BARRIER PENETRATION AND LEVEL SHIFT AT A FINITE NITRIDE BAND OFFSET
Solution key

QUESTION (25 marks)

An electron moves along z, the normal of the interface between a GaN channel (z > 0) and a lattice-matched InAlN barrier (z < 0). The in-plane wave vector is zero. Energies are measured from the GaN conduction-band edge at the interface. The potential energy is

U(z) = eFz for z > 0,  U(z) = V₀ for z < 0,

with e > 0 and F > 0, so that the field drives the electron towards the barrier. The masses are m_w in the channel and m_b in the barrier. The Hamiltonian is

H = −(ħ²/2) d/dz [(1/m) d/dz] + U(z),

which makes ψ and ψ′/m continuous at z = 0. Let E be the energy of the n-th bound level (n = 1, 2, …), with E < V₀. Let E_n⁰ be the n-th level for an impenetrable wall at z = 0, and let P_b be the probability of finding the electron at z < 0. The decay constant is

k_b = √(2m_b(V₀ − E))/ħ.

Show that, to leading order for large k_b at fixed F, m_w, m_b and n,

E_n⁰ − E = eF m_b/(m_w k_b),  (1)
P_b = eF m_b²/(m_w ħ² k_b³).  (2)

(a) Derive both results from the Airy solution. (8 marks)
(b) Derive both results again without solving the equation in the channel. (9 marks)
(c) State what each route assumes. (3 marks)
(d) Evaluate the lowest level of a model channel at two sheet densities and compare with the full matching condition. (5 marks)

PART (a): MATCHING OF AIRY FUNCTIONS

Step 1. The barrier. For z < 0 the equation is ψ″ = k_b²ψ. The solution that vanishes for z → −∞ is

ψ(z) = B exp(k_b z),  so ψ′(0⁻) = k_b B.

Step 2. The channel. Define the length l and the variable x by

l³ = ħ²/(2m_w eF),  x = z/l − E/(eFl).

Since ħ²/(2m_w l²) = eFl, the equation for z > 0 becomes d²ψ/dx² = xψ. The solution that vanishes for z → ∞ is ψ = C Ai(x). The interface lies at x₀ = −E/(eFl).

Step 3. The matching condition. Continuity of ψ gives B = C Ai(x₀). Continuity of ψ′/m gives

C Ai′(x₀)/(m_w l) = k_b B/m_b.

Elimination of B and C leaves

Ai(x₀) = s Ai′(x₀),  s = m_b/(m_w k_b l).  (3)

Step 4. The impenetrable wall. For s → 0 at bounded energy, (3) requires Ai(x₀) → 0. Hence x₀ tends to a zero a_n of the Airy function, where 0 > a₁ > a₂ > …, and

E_n⁰ = −a_n eFl = |a_n| eFl.

Step 5. The shift. Write x₀ = a_n + δ. The Airy equation gives Ai″(a_n) = 0 and Ai‴(a_n) = a_n Ai′(a_n). Therefore

Ai(x₀) = Ai′(a_n) [δ + a_n δ³/6 + O(δ⁴)],
Ai′(x₀) = Ai′(a_n) [1 + a_n δ²/2 + O(δ³)].

The quotient is δ − a_n δ³/3 + O(δ⁴), and (3) sets it equal to s. Inversion gives

δ = s − |a_n| s³/3 + O(s⁴).  (4)

For small s the number δ is positive. The zeros of Ai above x₀ are then a₁ to a_(n−1), so the state has n − 1 nodes in the channel and is indeed the n-th level. From E = −eFl x₀,

E_n⁰ − E = eFl δ.

The leading term is eFl s = eF m_b/(m_w k_b), which is (1). The sign is that of a lowering.

Step 6. The norm. The Airy equation gives

d/dx [x Ai² − Ai′²] = Ai² + 2x Ai Ai′ − 2x Ai Ai′ = Ai².

Hence the integral of Ai² from x₀ to ∞ is Ai′(x₀)² − x₀ Ai(x₀)². The two parts of the norm are

channel: C² l [Ai′(x₀)² − x₀ Ai(x₀)²],
barrier: B²/(2k_b) = C² Ai(x₀)²/(2k_b).

Division, with (3) used for Ai(x₀), gives

P_b/(1 − P_b) = s²/[2k_b l (1 − x₀ s²)].  (5)

For s → 0 the bracket 1 − x₀s² tends to 1, and P_b tends to zero. To leading order

P_b = s²/(2k_b l) = m_b²/(2m_w² k_b³ l³).

Insertion of 1/l³ = 2m_w eF/ħ² yields (2).

Meaning of the shift. At the interface ψ(0) = d ψ′(0⁺), with d = m_b/(m_w k_b). The tangent to the channel function at z = 0 therefore reaches zero at z = −d. An impenetrable wall at z = −d, with the potential eFz continued up to it, has the levels E_n⁰ − eFd, because eFz = eF(z + d) − eFd. Result (1) is this displacement of the wall.

PART (b): FORCE BALANCE AND THE HELLMANN–FEYNMAN THEOREM

This route uses no Airy function. Take ψ real and normalised over the whole z axis.

Step 1. Interface values. The barrier function ψ(0) exp(k_b z) gives

P_b = ψ(0)²/(2k_b),  so ψ(0)² = 2k_b P_b.

The matching of ψ′/m gives

ψ′(0⁺) = m_w k_b ψ(0)/m_b.  (6)

Step 2. Force balance in the channel. Multiply the channel equation by 2ψ′:

−(ħ²/2m_w)(ψ′²)′ + (eFz − E)(ψ²)′ = 0.

Integrate from z = 0⁺ to ∞, the second term by parts. The contributions at infinity vanish because the bound state decays there. The integral of ψ² over the channel is 1 − P_b. The result is

(ħ²/2m_w) ψ′(0⁺)² + E ψ(0)² = eF(1 − P_b).  (7)

Step 3. The probability. Insert the interface values into (7):

P_b [ħ² m_w k_b³/m_b² + 2k_b E] = eF(1 − P_b).

Hence

P_b/(1 − P_b) = eF/[ħ² m_w k_b³/m_b² + 2k_b E].  (8)

Because U(z) ≥ 0 and the kinetic energy is positive, E > 0. A function that vanishes for z ≤ 0 is an allowed trial function for the finite barrier, so the min–max principle gives E ≤ E_n⁰. The energy therefore stays bounded as k_b grows. The first term in the bracket dominates for k_b → ∞, and (8) reduces to (2).

Step 4. The slope of the level. The boundary conditions do not contain V₀, and ∂H/∂V₀ equals 1 in the barrier and 0 in the channel. The Hellmann–Feynman theorem therefore gives

dE/dV₀ = P_b.  (9)

The definition of k_b means V₀ = E + ħ²k_b²/(2m_b), so

dV₀ = dE + (ħ²k_b/m_b) dk_b.

Insertion into (9) gives (1 − P_b) dE = P_b (ħ²k_b/m_b) dk_b. With (8),

dE/dk_b = [eF m_b/(m_w k_b²)]/[1 + 2m_b² E/(m_w ħ² k_b²)].  (10)

Step 5. The end point. Raise V₀ without limit. Since P_b < 1, the difference V₀ − E grows along the way, and the state stays bound. Equation (8) gives ψ(0)² = 2k_b P_b → 0, so the limit satisfies the condition of an impenetrable wall. By (7), ψ′(0⁺)² tends to 2m_w eF/ħ², which is not zero. By (6), ψ and ψ′ have the same sign at 0⁺. The zero that arrives at the interface in the limit therefore comes from the side z < 0 of the continued channel function, and the number of nodes in the channel stays n − 1. The limit of E is E_n⁰.

Step 6. The shift. Integrate (10) from k_b to infinity. Since 0 < E ≤ E_n⁰ along the path, the denominator lies between 1 and 1 + q, where

q = 2m_b² E_n⁰/(m_w ħ² k_b²) = m_b E_n⁰/[m_w (V₀ − E)]

is taken at the lower end of the path, at which it is largest. The integral of 1/k² from k_b to infinity is 1/k_b. Hence

eF m_b/[m_w k_b(1 + q)] ≤ E_n⁰ − E ≤ eF m_b/(m_w k_b).  (11)

For k_b → ∞, q tends to zero and both sides approach (1). This completes the second derivation.

Use of the unshifted energy. The decay constant in (1) and (2) contains the unknown E. For V₀ > E_n⁰ define k₀ = √(2m_b(V₀ − E_n⁰))/ħ. Then

k_b² = k₀² + 2m_b(E_n⁰ − E)/ħ².

The shift is at most of order 1/k₀, so k_b/k₀ = 1 + O(1/k₀³). Replacing k_b by k₀ leaves both leading terms unchanged.

PART (c): WHAT EACH ROUTE ASSUMES

Common premises:
• one parabolic band with an energy-independent mass on each side, and zero in-plane wave vector;
• a uniform field in the channel;
• a flat barrier that extends to z → −∞;
• continuity of ψ and ψ′/m at an abrupt interface;
• a bound level with E < V₀, and large k_b at fixed F, masses and n.

Route (a) assumes in addition:
• the decaying solution in the channel is known in closed form, here the Airy function;
• s is small enough for an expansion about a simple zero a_n.
It returns the next term of the shift, in (4).

Route (b) assumes in addition:
• the level can be followed as a differentiable function of V₀ from the actual offset to an infinite one, as the Hellmann–Feynman theorem requires.
It needs neither the channel function nor the numbers a_n, and it returns the two-sided bound (11).

The routes share the barrier exponential and the interface conditions. They differ in how the channel enters: through an explicit function in (a), through an integral identity and a path in V₀ in (b).

PART (d): NUMERICAL EVALUATION FOR A MODEL CHANNEL

Parameters. The model has an assumed offset V₀ = 1 eV and assumed masses m_w = 0.2 m_e and m_b = 0.3 m_e, where m_e is the free-electron mass. The static dielectric constant of GaN along c is ε_r = 10.4 (compiled value, Ioffe Institute). The energies and probabilities below are results of this model.

Field. Let the electrons, of sheet density n_s, be the only charge in the GaN, and let the field vanish deep in the GaN. For this estimate all of them are counted on the channel side. With N(z) the number per area beyond z, Gauss's law gives the local field eN(z)/(ε₀ε_r). Its average over the electrons is

F = [e/(ε₀ε_r n_s)] ∫ N (−dN/dz) dz = e n_s/(2ε₀ε_r),

because N falls from n_s to zero. The model uses this average as its uniform field.

Full matching condition. With u = E/(eFl), v = V₀/(eFl) and r = m_b/m_w, the definitions give k_b l = √(r(v − u)) and s = √(r/(v − u)). Condition (3) becomes

Ai(−u) = √(r/(v − u)) Ai′(−u).  (12)

Its lowest root gives E, and (5) then gives P_b. The leading-order entries use (1) and (2) with k₀ in place of k_b.

Case I: n_s = 10¹² cm⁻²
  F = 0.00870 V/nm,  l = 2.80 nm,  k₀ = 2.73 nm⁻¹
  E₁⁰ = 56.9 meV
  shift from (1): 4.79 meV;  shift from (12): 4.65 meV
  P_b from (2): 0.00254;  P_b from (12) and (5): 0.00232

Case II: n_s = 10¹³ cm⁻²
  F = 0.0870 V/nm,  l = 1.30 nm,  k₀ = 2.41 nm⁻¹
  E₁⁰ = 264 meV
  shift from (1): 54.2 meV;  shift from (12): 46.4 meV
  P_b from (2): 0.0368;  P_b from (12) and (5): 0.0232

Comparison. The leading-order shift is larger than the shift from (12) in both cases. This agrees with the upper bound in (11), since k₀ < k_b. The ratio of the two shifts is 1.03 in case I and 1.17 in case II. The increase follows from (4): the relative correction is |a_n|s²/3 = q/3, and q grows with E_n⁰/(V₀ − E). A higher sheet density raises F, and E_n⁰ = |a_n|eFl rises as F^(2/3). At fixed offset the leading-order formulas therefore lose accuracy from case I to case II.

The leading-order shift (1) and probability (2), both evaluated with k₀, are compared with the results of the full matching condition (12) by plotting their ratios against n_s, at fixed V₀ = 1 eV, m_w = 0.2 m_e, m_b = 0.3 m_e and ε_r = 10.4. Both ratios lie above 1 and grow with n_s, but the probability loses accuracy faster: at the density of case II its ratio is 1.59, against 1.17 for the shift.

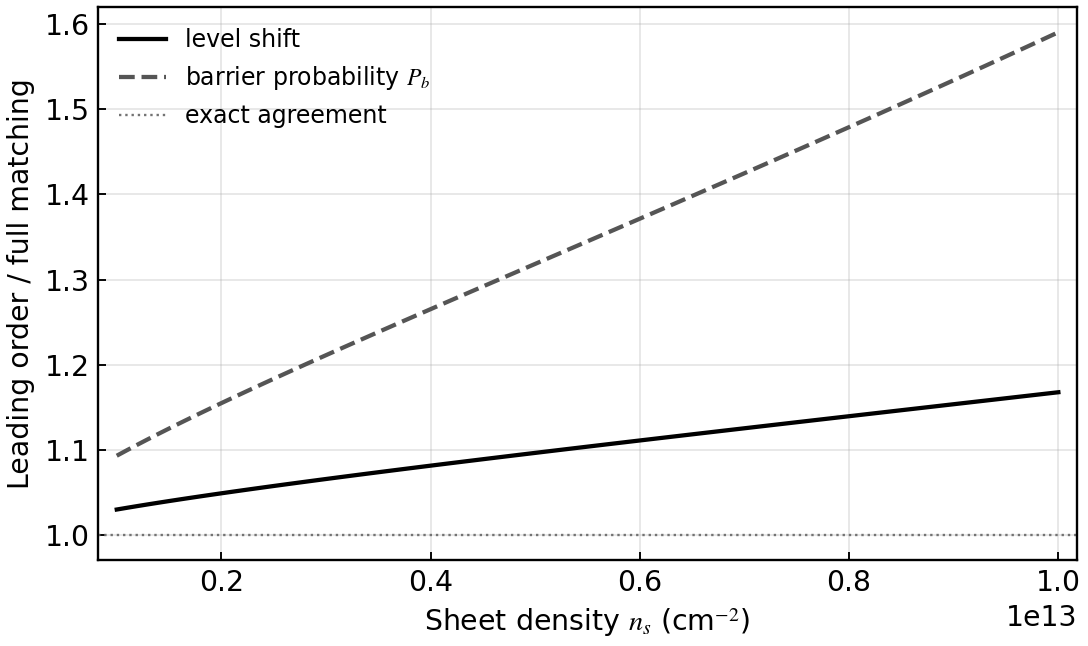

